EXTENT OF REACTION FROM A LINEAR PHYSICAL PROPERTY

STATEMENT

A single reaction runs in a closed vessel of constant volume V at constant temperature T. Its stoichiometric coefficients νᵢ are negative for reactants and positive for products. The concentration of species i is cᵢ = nᵢ/V, and the extent ξ, in moles, is zero at t = 0 and obeys dnᵢ = νᵢ dξ. The measured property y is linear in the concentrations,

y = y_s + Σᵢ λᵢcᵢ,

where the background y_s and the sensitivities λᵢ stay constant during the run. The subscripts 0 and ∞ mark t = 0 and the limit t → ∞. Let

S = Σᵢ νᵢλᵢ,

with S ≠ 0 and ξ∞ ≠ 0. Then

(1) y∞ − y₀ = (ξ∞/V) S

(2) ξ/ξ∞ = (y − y₀)/(y∞ − y₀).

If all species are ideal gases, P is the total pressure and Δν = Σᵢ νᵢ ≠ 0, the partial pressure of a reactant A is

(3) p_A = p_A0 − |ν_A| (P − P₀)/Δν.

For kinetics, let the rate per volume be r = (1/V) dξ/dt = k c_Aⁿ with k > 0 and n ≥ 1, and let A be the reactant that runs out, so that c_A∞ = 0. Then

(4) n = 1: ln[(y₀ − y∞)/(y − y∞)] = |ν_A| k t

(5) n > 1: [(y₀ − y∞)/(y − y∞)]^(n−1) − 1 = (n − 1) |ν_A| k c_A0^(n−1) t

(6) c_A0 = |ν_A| (y∞ − y₀)/S.

Equation (4) contains y in a ratio of differences, so a first-order k follows from y and t without calibration. Equation (5) yields the product k c_A0^(n−1). To separate k from it, one needs a concentration scale: either c_A0 itself, or S, which gives c_A0 through (6). Here "calibration" means the supply of that scale.

The property y may be any of the following.

Pressure: y = P, y_s is the pressure of inert gas, and λᵢ = RT for each ideal gas i.

Absorbance: y = log₁₀(I_in/I_out), y_s is the absorbance of the windows, and λᵢ = εᵢℓ, with decadic molar absorption coefficient εᵢ and path length ℓ. The Beer–Lambert law is used for monochromatic light, with εᵢ independent of composition.

Conductance: y = G, y_s is the conductance due to inert ions, and λᵢ = Λᵢ/K, with molar ionic conductivity Λᵢ independent of composition and cell constant K.

FIRST DERIVATION: MOLE BALANCE AND INTEGRATION

Step 1. Composition. Integrating dnᵢ = νᵢ dξ from the start and dividing by the constant V gives

cᵢ = cᵢ₀ + νᵢ ξ/V.

Every concentration is thus a linear function of the one variable ξ.

Step 2. Property. Insert this into the linear law for y:

y = y_s + Σᵢ λᵢcᵢ₀ + (ξ/V) Σᵢ νᵢλᵢ.

The first two terms are y₀. Hence

y − y₀ = (ξ/V) S.

Step 3. End point. In the limit t → ∞ the same relation reads y∞ − y₀ = (ξ∞/V) S, which is (1). Since S and ξ∞ differ from zero, so does y∞ − y₀. Dividing the relation of Step 2 by (1) cancels S and V and leaves (2).

Step 4. Pressure. With λᵢ = RT for all reacting gases, S = RT Δν, and Step 2 becomes

P − P₀ = RT Δν ξ/V.

The balance of A, multiplied by RT, is p_A = p_A0 − |ν_A| RT ξ/V. Replacing RT ξ/V by (P − P₀)/Δν gives (3). An inert gas adds the same amount to P and to P₀ and drops out.

Step 5. Rate law in the reduced extent. Let x = ξ/ξ∞. Because A runs out, 0 = c_A0 − |ν_A| ξ∞/V, so

ξ∞/V = c_A0/|ν_A| and c_A = c_A0 (1 − x).

Inserting ξ∞/V into (1) gives (6). The rate law (ξ∞/V) dx/dt = k c_A0ⁿ (1 − x)ⁿ becomes

dx/dt = |ν_A| k c_A0^(n−1) (1 − x)ⁿ.

Step 6. Integration. Separate the variables and integrate from x = 0 at t = 0. For n = 1,

∫₀ˣ du/(1 − u) = −ln(1 − x) = |ν_A| k t.

For n > 1,

∫₀ˣ du/(1 − u)ⁿ = [(1 − x)^(1−n) − 1]/(n − 1) = |ν_A| k c_A0^(n−1) t.

By (2), 1 − x = (y − y∞)/(y₀ − y∞). Substitution gives (4) and (5). If (5) is divided by n − 1, its left side tends to that of (4) as n → 1, and the factor c_A0^(n−1) tends to 1. The need for a concentration scale vanishes at first order. ∎

SECOND DERIVATION: CONSERVED TOTALS AND SCALING

This route does not write each concentration as a function of ξ. It starts from what the reaction leaves unchanged.

Step 1. Conserved totals. Let the mixture contain N reacting species, and let there be N − 1 linearly independent totals

qⱼ = Σᵢ gⱼᵢ cᵢ, j = 1, …, N − 1,

that stay constant in time. Totals of atoms of each element are of this kind, with gⱼᵢ the number of atoms of element j in species i.

Step 2. A basis for sensitivities. Regard the coefficients gⱼᵢ of each total as a row vector with N entries. Add the row e_A, which has 1 at species A and 0 elsewhere. If e_A were a linear combination of the other rows, c_A would be a combination of constants and could not change. Since A reacts, the N rows are linearly independent and form a basis. The row of sensitivities therefore has a unique expansion

λᵢ = Σⱼ aⱼgⱼᵢ + b δᵢA,

where δᵢA is 1 for i = A and 0 otherwise.

Step 3. Property as a function of one concentration. Multiply by cᵢ and sum over i:

y = y_s + Σⱼ aⱼqⱼ + b c_A.

All terms but the last are constant. Hence

y − y₀ = b (c_A − c_A0) and y∞ − y₀ = b (c_A∞ − c_A0).

Step 4. The coefficient b. A balanced reaction leaves each total unchanged, so Σᵢ gⱼᵢνᵢ = 0. Multiplying the expansion of λᵢ by νᵢ and summing removes all aⱼ:

S = b ν_A, so b = −S/|ν_A|.

Since S ≠ 0, b ≠ 0.

Step 5. Extent. For the reactant A, the definition of ξ gives ξ = V (c_A0 − c_A)/|ν_A|. The ratio of the two differences in Step 3 is

(y − y₀)/(y∞ − y₀) = (c_A0 − c_A)/(c_A0 − c_A∞) = ξ/ξ∞,

which is (2). The second difference with b inserted is

y∞ − y₀ = (S/|ν_A|)(c_A0 − c_A∞) = (ξ∞/V) S,

which is (1). When A runs out, c_A∞ = 0 and the same line gives (6).

Step 6. Pressure. For ideal gases S = RT Δν and b = −RT Δν/|ν_A|. Step 3 then reads P − P₀ = −(Δν/|ν_A|)(p_A − p_A0). Solving for p_A gives (3).

Step 7. Rate law in the reduced signal. Let z = (y − y∞)/(y₀ − y∞). With c_A∞ = 0, Step 3 gives y − y∞ = b c_A, hence z = c_A/c_A0. The rate law dc_A/dt = −|ν_A| k c_Aⁿ becomes

dz/dt = −|ν_A| k c_A0^(n−1) zⁿ, z(0) = 1.

For n = 1, the derivative of z exp(|ν_A| k t) is zero, so this product keeps its initial value 1, which is (4). For n > 1, let w = z^(1−n). Then

dw/dt = (1 − n) z^(−n) dz/dt = (n − 1) |ν_A| k c_A0^(n−1),

a constant. With w(0) = 1, w grows linearly in t, which is (5).

Step 8. Why the scale cannot be dispensed with for n > 1. Choose any s > 0 and replace

cᵢ → s cᵢ, λᵢ → λᵢ/s, k → s^(1−n) k.

Each product λᵢcᵢ is unchanged, so y(t) is unchanged at all times. The rate law still holds, because

d(s c_A)/dt = −|ν_A| k s c_Aⁿ = −|ν_A| [s^(1−n) k] (s c_A)ⁿ.

One and the same record y(t) is therefore compatible with every rate constant s^(1−n) k. For n > 1 these form a continuous family of different values, and the record without a concentration scale cannot select one. For n = 1 the factor s^(1−n) is 1 and the family shrinks to a single value. A known c_A0, or a known S, fixes s = 1 and thereby k. ∎

WHAT EACH ROUTE ASSUMES

Both routes use a closed vessel, constant V, constant T, constant y_s and λᵢ, S ≠ 0 and ξ∞ ≠ 0. For (3) both use the ideal gas law and Δν ≠ 0. For (4) to (6) both use c_A∞ = 0, and for (4) and (5) also the stated rate law.

The first route assumes that one extent describes every species at every instant. It needs all νᵢ, but no knowledge of atoms or of any conserved quantity.

The second route assumes N − 1 independent conserved totals. It reaches the ratio (c_A0 − c_A)/(c_A0 − c_A∞) in Step 5 without the coefficients of the other species. These enter through S when (1) is wanted.

An intermediate that accumulates breaks both premises. With a second independent extent ξ₂, the first route gives

y − y₀ = (S₁ξ₁ + S₂ξ₂)/V,

where S₁ and S₂ are the sums of νᵢλᵢ for the two reactions. If S₂ ≠ 0, one value of y no longer fixes ξ₁. In the second route the added species raises N by one. If no further conserved total comes with it, the basis of Step 2 lacks a vector.

The condition c_A∞ = 0 is needed for (4), but not for (1) and (2). Suppose that the reaction is reversible, with r = k_f c_A − k_r c_B and B a product. Inserting the mole balances and using r = 0 at ξ∞ gives

dξ/dt = (|ν_A| k_f + ν_B k_r)(ξ∞ − ξ).

By (2), the logarithm in (4) then equals (|ν_A| k_f + ν_B k_r) t. Its slope is a sum of both rate constants, again free of calibration.

APPLICATION: A PROCESS GAS IN A CLOSED CELL

Consider a model cell that holds the process gas N₂O diluted with argon at 1000 K. The model has the single reaction

2 N₂O → 2 N₂ + O₂,

with all gases ideal and N₂O consumed completely. With A = N₂O, |ν_A| = 2 and Δν = 1. Argon belongs to y_s.

The conserved totals are 2c(N₂O) + 2c(N₂) for nitrogen atoms and c(N₂O) + 2c(O₂) for oxygen atoms. There are three reacting species and two totals, as the second route requires. Solving the expansion of Step 2 for b gives

b = λ(N₂O) − λ(N₂) − λ(O₂)/2.

The first route gives S = −2λ(N₂O) + 2λ(N₂) + λ(O₂), and −S/2 is the same expression. For pressure, b = −RT/2, and (3) becomes

p_A = p_A0 − 2 (P − P₀).

The model readings are as follows.

At the start: P₀ = 50 torr, absorbance 0.82.
After 600 s: P = 53.5 torr, absorbance 0.54.
At the end: P∞ = 60 torr, absorbance 0.02.

Extent. Equation (2) gives ξ/ξ∞ = 0.350 from pressure and 0.350 from absorbance. The pressure rises and the absorbance falls, yet the fractions agree, because the sign of S cancels in the ratio. A gauge that reads αy + β, with constants α ≠ 0 and β, gives the same fraction, since β cancels in each difference and α in the quotient.

Partial pressure. Complete consumption sets p_A = 0 at P∞, so p_A0 = 2 (P∞ − P₀) = 20 torr. At the reading time p_A = 13 torr.

First-order law, assumed. Equation (4) gives

k = ln[1/(1 − x)]/(2t) = 3.59 × 10⁻⁴ s⁻¹

with x = ξ/ξ∞. Neither the absorption coefficient nor the path length enters.

Second-order law, assumed instead. Equation (5) with n = 2 gives

k c_A0 = [1/(1 − x) − 1]/(2t) = 4.49 × 10⁻⁴ s⁻¹.

This is as far as the uncalibrated absorbance leads. The pressure readings supply the scale, because λᵢ = RT is known:

c_A0 = p_A0/(RT) = 0.321 mol m⁻³,

k = 0.00140 m³ mol⁻¹ s⁻¹.

The two assumed laws meet at the start and at the reading after 600 s; between these times the second-order signal lies lower, and afterwards it lies higher and approaches its end value more slowly. Plotted is the reduced signal z = (y − y∞)/(y₀ − y∞) against time, with k = 3.59 × 10⁻⁴ s⁻¹ for first order and k c_A0 = 4.49 × 10⁻⁴ s⁻¹ for second order held fixed.

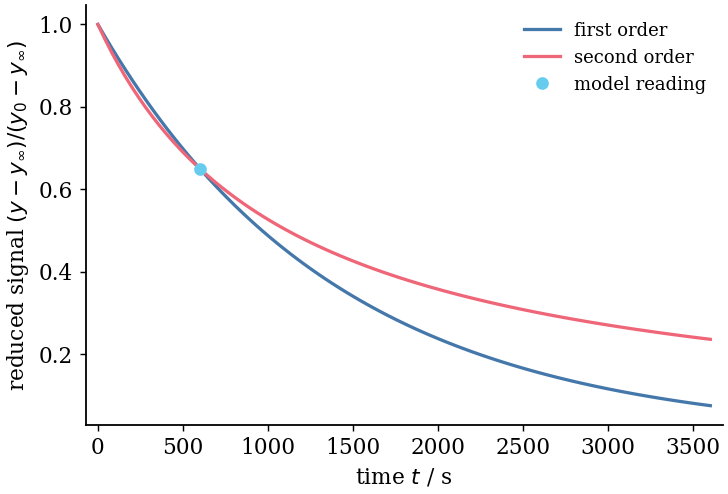

Calibration of the absorbance. Let N₂O be the sole absorbing gas of the model, and let the path length be 10 cm. Then S = −2εℓ, and (6) gives

ε = (y₀ − y∞)/(ℓ c_A0) = 24.9 m² mol⁻¹.

If a value twice as large were used for ε, (6) would return half the concentration c_A0. The second-order k would double, while the first-order k would stay the same.